\section*{Apparent Schottky barrier for a Gaussian barrier distribution}

Current--voltage and capacitance--voltage measurements on one laterally inhomogeneous contact give two different barrier heights. For a Gaussian distribution of local barriers with mean $\phi_m$ and standard deviation $\sigma$,
\begin{equation}
\phi_{IV}=\phi_m-\frac{q\sigma^2}{2kT},\qquad \phi_{CV}=\phi_m .
\label{eq:result}
\end{equation}
The mean barrier and the Richardson constant $A^*$ follow from the modified Richardson plot,
\begin{equation}
\ln\frac{J_0}{T^2}-\frac{q^2\sigma^2}{2k^2T^2}=\ln A^*-\frac{q\phi_m}{k}\,\frac1T .
\label{eq:plot}
\end{equation}

\subsection*{Model and conventions}

Barriers $\phi$ and the width $\sigma$ are in volts, so $q\phi$ and $q\sigma$ are energies. Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant, and $u=q/(kT)$. Forward bias $V$ is positive. In logarithms, $J_0/T^2$ and $A^*$ are expressed in the same unit.

The contact is Ni on $c$-plane n-GaN with $q\sigma=$ 120 meV. The fraction of its area with a barrier between $\phi$ and $\phi+d\phi$ is $P(\phi)\,d\phi$, where
\begin{equation}
P(\phi)=\frac{1}{\sigma\sqrt{2\pi}}\exp\left[-\frac{(\phi-\phi_m)^2}{2\sigma^2}\right].
\label{eq:gauss}
\end{equation}

\textbf{Current.} Each area element emits thermionically over its own interface barrier, in parallel with the others and with the same $A^*$. Barriers do not depend on $V$ or $T$, and series resistance is left out. The factor $e^{uV}-1$ is then common to all elements, and the saturation current density is
\begin{equation}
J_0=A^*T^2M(u),\qquad M(u)=\int_{-\infty}^{\infty}P(\phi)\,e^{-u\phi}\,d\phi .
\label{eq:J0}
\end{equation}
The apparent barrier is defined by $J_0=A^*T^2e^{-u\phi_{IV}}$, hence $\phi_{IV}=-\ln M/u$.

\textbf{Capacitance.} Let $U(x,y,z)$ be the upward band bending in volts, measured from the neutral bulk, with the interface at $z=0$. With permittivity $\varepsilon$ along the contact normal and $\varepsilon_t$ in the plane, Poisson's equation reads
\begin{equation}
\varepsilon\frac{\partial^2U}{\partial z^2}+\varepsilon_t\left(\frac{\partial^2U}{\partial x^2}+\frac{\partial^2U}{\partial y^2}\right)=\rho .
\label{eq:poisson}
\end{equation}
The barrier pattern repeats laterally. Angle brackets denote the average over one lateral cell. The averaged charge density $\langle\rho\rangle$ equals $qN$ for $0<z<W$ and zero beyond, with uniform donor density $N$. Therefore $\langle U\rangle$ and its slope vanish at $z=W$. At the interface $U=\phi-\zeta-V$, where $q\zeta$ is the distance from the Fermi level to the conduction band edge in the neutral bulk. Its average is
\begin{equation}
\langle U\rangle_{z=0}=\phi_m-\zeta-V .
\label{eq:surface}
\end{equation}

\subsection*{Derivation 1: complete the square and average the potential}

\textbf{Current.} The exponent in $M$ is rearranged as
\begin{equation}
\frac{(\phi-\phi_m)^2}{2\sigma^2}+u\phi
=\frac{(\phi-\phi_m+u\sigma^2)^2}{2\sigma^2}+u\phi_m-\frac{u^2\sigma^2}{2}.
\label{eq:square}
\end{equation}
The first term on the right is a Gaussian exponent of unchanged width, centred at $\phi_m-u\sigma^2$. Its normalised integral is 1, so
\begin{equation}
M(u)=\exp\left(-u\phi_m+\frac{u^2\sigma^2}{2}\right).
\label{eq:M}
\end{equation}
Dividing $-\ln M$ by $u$ gives $\phi_{IV}=\phi_m-u\sigma^2/2$, the first part of (\ref{eq:result}). Taking the logarithm of $J_0/T^2=A^*M$ and moving $u^2\sigma^2/2$ to the left gives (\ref{eq:plot}).

\textbf{Capacitance.} Averaging (\ref{eq:poisson}) over a lateral cell removes the in-plane derivatives, because $U$ is periodic. What remains is $\varepsilon\,d^2\langle U\rangle/dz^2=qN$. Two integrations from $z=W$ give
\begin{equation}
\langle U\rangle=\frac{qN}{2\varepsilon}(W-z)^2,\qquad
\phi_m-\zeta-V=\frac{qNW^2}{2\varepsilon}.
\label{eq:W}
\end{equation}
The charge per area is $Q=qNW=\sqrt{2\varepsilon qN(\phi_m-\zeta-V)}$. With $C=|dQ/dV|=\varepsilon/W$,
\begin{equation}
\frac1{C^2}=\frac{2(\phi_m-\zeta-V)}{\varepsilon qN}.
\label{eq:CV}
\end{equation}
The line crosses zero at $V_0=\phi_m-\zeta$, and $\phi_{CV}=V_0+\zeta=\phi_m$.

\subsection*{Derivation 2: a differential equation and a moment of the charge}

\textbf{Current.} This route evaluates no Gaussian integral with the Boltzmann factor. Differentiating $M$ gives
\begin{equation}
\frac{dM}{du}=-\int_{-\infty}^{\infty}\phi\,P\,e^{-u\phi}\,d\phi .
\label{eq:dM}
\end{equation}
The Gaussian obeys $(\phi-\phi_m)P=-\sigma^2\,dP/d\phi$. Integration by parts, with vanishing boundary terms, yields
\begin{equation}
\int_{-\infty}^{\infty}(\phi-\phi_m)P\,e^{-u\phi}\,d\phi
=-\sigma^2\int_{-\infty}^{\infty}\frac{dP}{d\phi}\,e^{-u\phi}\,d\phi=-u\sigma^2M .
\label{eq:parts}
\end{equation}
Inserting this into (\ref{eq:dM}) gives
\begin{equation}
\frac{d\ln M}{du}=-(\phi_m-u\sigma^2),\qquad M(0)=1 .
\label{eq:ode}
\end{equation}
The starting value is the normalisation of $P$. Integration from $0$ to $u$ gives $\ln M=-u\phi_m+u^2\sigma^2/2$, and hence $\phi_{IV}$.

The plot follows from the same equation. Let $Y=\ln(J_0/T^2)-u^2\sigma^2/2$. Then $dY/du=-\phi_m$, and $Y=\ln A^*$ at $u=0$. Since $u=(q/k)(1/T)$, the slope against $1/T$ is $-q\phi_m/k$.

\textbf{Capacitance.} Multiply (\ref{eq:poisson}) by $z$, average over the lateral cell, and integrate over $0<z<W$. The in-plane terms vanish by periodicity, and integration by parts gives
\begin{equation}
\varepsilon\left[z\frac{d\langle U\rangle}{dz}-\langle U\rangle\right]_0^W
=\varepsilon\langle U\rangle_{z=0}=\int_0^W z\,qN\,dz=\frac{qNW^2}{2}.
\label{eq:moment}
\end{equation}
The mean interface bending is thus fixed by the first moment of the charge, without solving for the potential profile. An increment $dW$ adds $dQ=qN\,dW$ and changes the mean bending by $qNW\,dW/\varepsilon$. Their ratio is $C=\varepsilon/W$. Eliminating $W$ with (\ref{eq:surface}) gives $1/C^2$ proportional to $\phi_m-\zeta-V$, so again $\phi_{CV}=\phi_m$.

\subsection*{Worked example}

Take an assumed mean barrier $\phi_m=$ 1.3 V and an assumed Richardson constant $A^*=$ 26 A\,cm$^{-2}$\,K$^{-2}$. The numbers below belong to this model contact. The third column is the centre $\phi_m-u\sigma^2$ of the current distribution over barriers.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $\phi_{IV}$ (V) & $\phi_m-u\sigma^2$ (V) & $J_0$ (nA\,cm$^{-2}$)\\
\hline
300 & 1.02 & 0.743 & 0.0162\\
350 & 1.06 & 0.823 & 1.66\\
400 & 1.09 & 0.882 & 74.4\\
\end{tabular}
\end{center}

At 300 K the I--V barrier lies 0.279 V below the C--V barrier. The current exceeds that of a uniform contact with barrier $\phi_m$ by 4.7 decades. By symmetry of the shifted Gaussian, half the current passes through barriers below $\phi_m-u\sigma^2$. These occupy 1.73 millionths of the area.

\textbf{Reading the Richardson plot.} Use $J_0$ at 300 K and 400 K. The modified plot returns $\phi_m=$ 1.30 V and $A^*=$ 26.0 A\,cm$^{-2}$\,K$^{-2}$. Without the $\sigma$ term, $\ln(J_0/T^2)$ is quadratic in $u$. The straight line through its points at $u_a$ and $u_b$ gives
\begin{equation}
\phi_{\mathrm{line}}=\phi_m-\frac{\sigma^2(u_a+u_b)}2,\qquad
A_{\mathrm{line}}=A^*\exp\left(-\frac{\sigma^2u_au_b}{2}\right).
\label{eq:line}
\end{equation}
Here these are 0.813 V and 8.05 mA\,cm$^{-2}$\,K$^{-2}$. The uncorrected plot therefore understates both quantities.

The straight line through the two uncorrected points stays close to the curve between them, but it is less steep than the modified plot and meets the axis $1/T=0$ well below $\ln A^*$. The curves show $\ln(J_0/T^2)$ against inverse temperature with and without the $\sigma$ correction, together with that line, for fixed $q\sigma=$ 120 meV, $\phi_m=$ 1.3 V and $A^*=$ 26 A\,cm$^{-2}$\,K$^{-2}$. Vertical lines mark the two temperatures used, 300 K and 400 K.

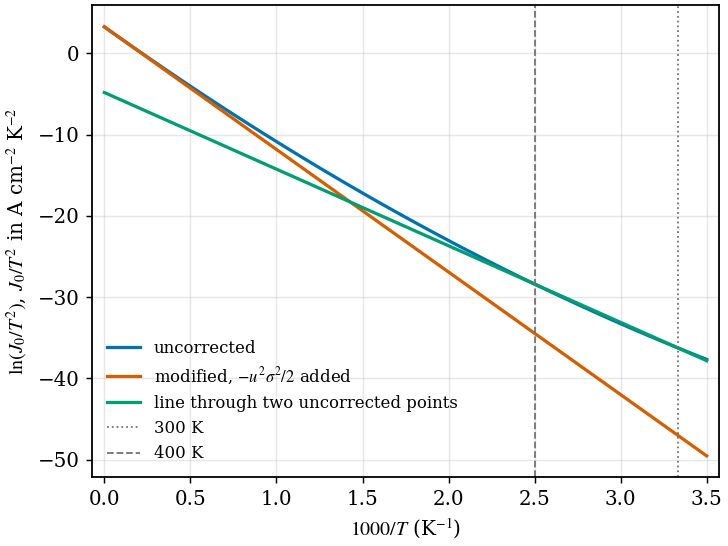

\textbf{Reading the C--V line.} Assume $\zeta=$ 0.08 V and a zero-bias depletion width of 120 nm. The static relative permittivity of GaN along $c$ is 10.4 at 300 K (compiled value, Ioffe Institute). Then $C$ is 76.7 nF\,cm$^{-2}$ at zero bias and 47.2 nF\,cm$^{-2}$ at 2 V reverse bias. The line through the two values of $1/C^2$ crosses zero at $V_0=$ 1.22 V, and adding $\zeta$ returns 1.30 V.

\subsection*{What each route assumes}

\textbf{Both routes} use the premises of the model section: parallel thermionic emission over local interface barriers, a common $A^*$, a Gaussian $P$ independent of bias and temperature, and a laterally averaged charge that ends abruptly at $W$. The contact must contain the low-barrier tail in the proportion given by $P$, since that tail carries the current. Both also extend $P$ to negative barriers. In the example at 300 K, this part contributes less than one millionth of $M$.

\textbf{Derivation 1} uses the explicit Gaussian form and its normalised integral after the shift. For the capacitance it uses the averaged charge at every depth and obtains the full averaged potential profile.

\textbf{Derivation 2} uses the first-order differential equation obeyed by $P$, vanishing boundary terms, differentiation under the integral, and $M(0)=1$. For the capacitance it uses the first moment of the averaged charge, together with zero averaged bending and slope at $W$.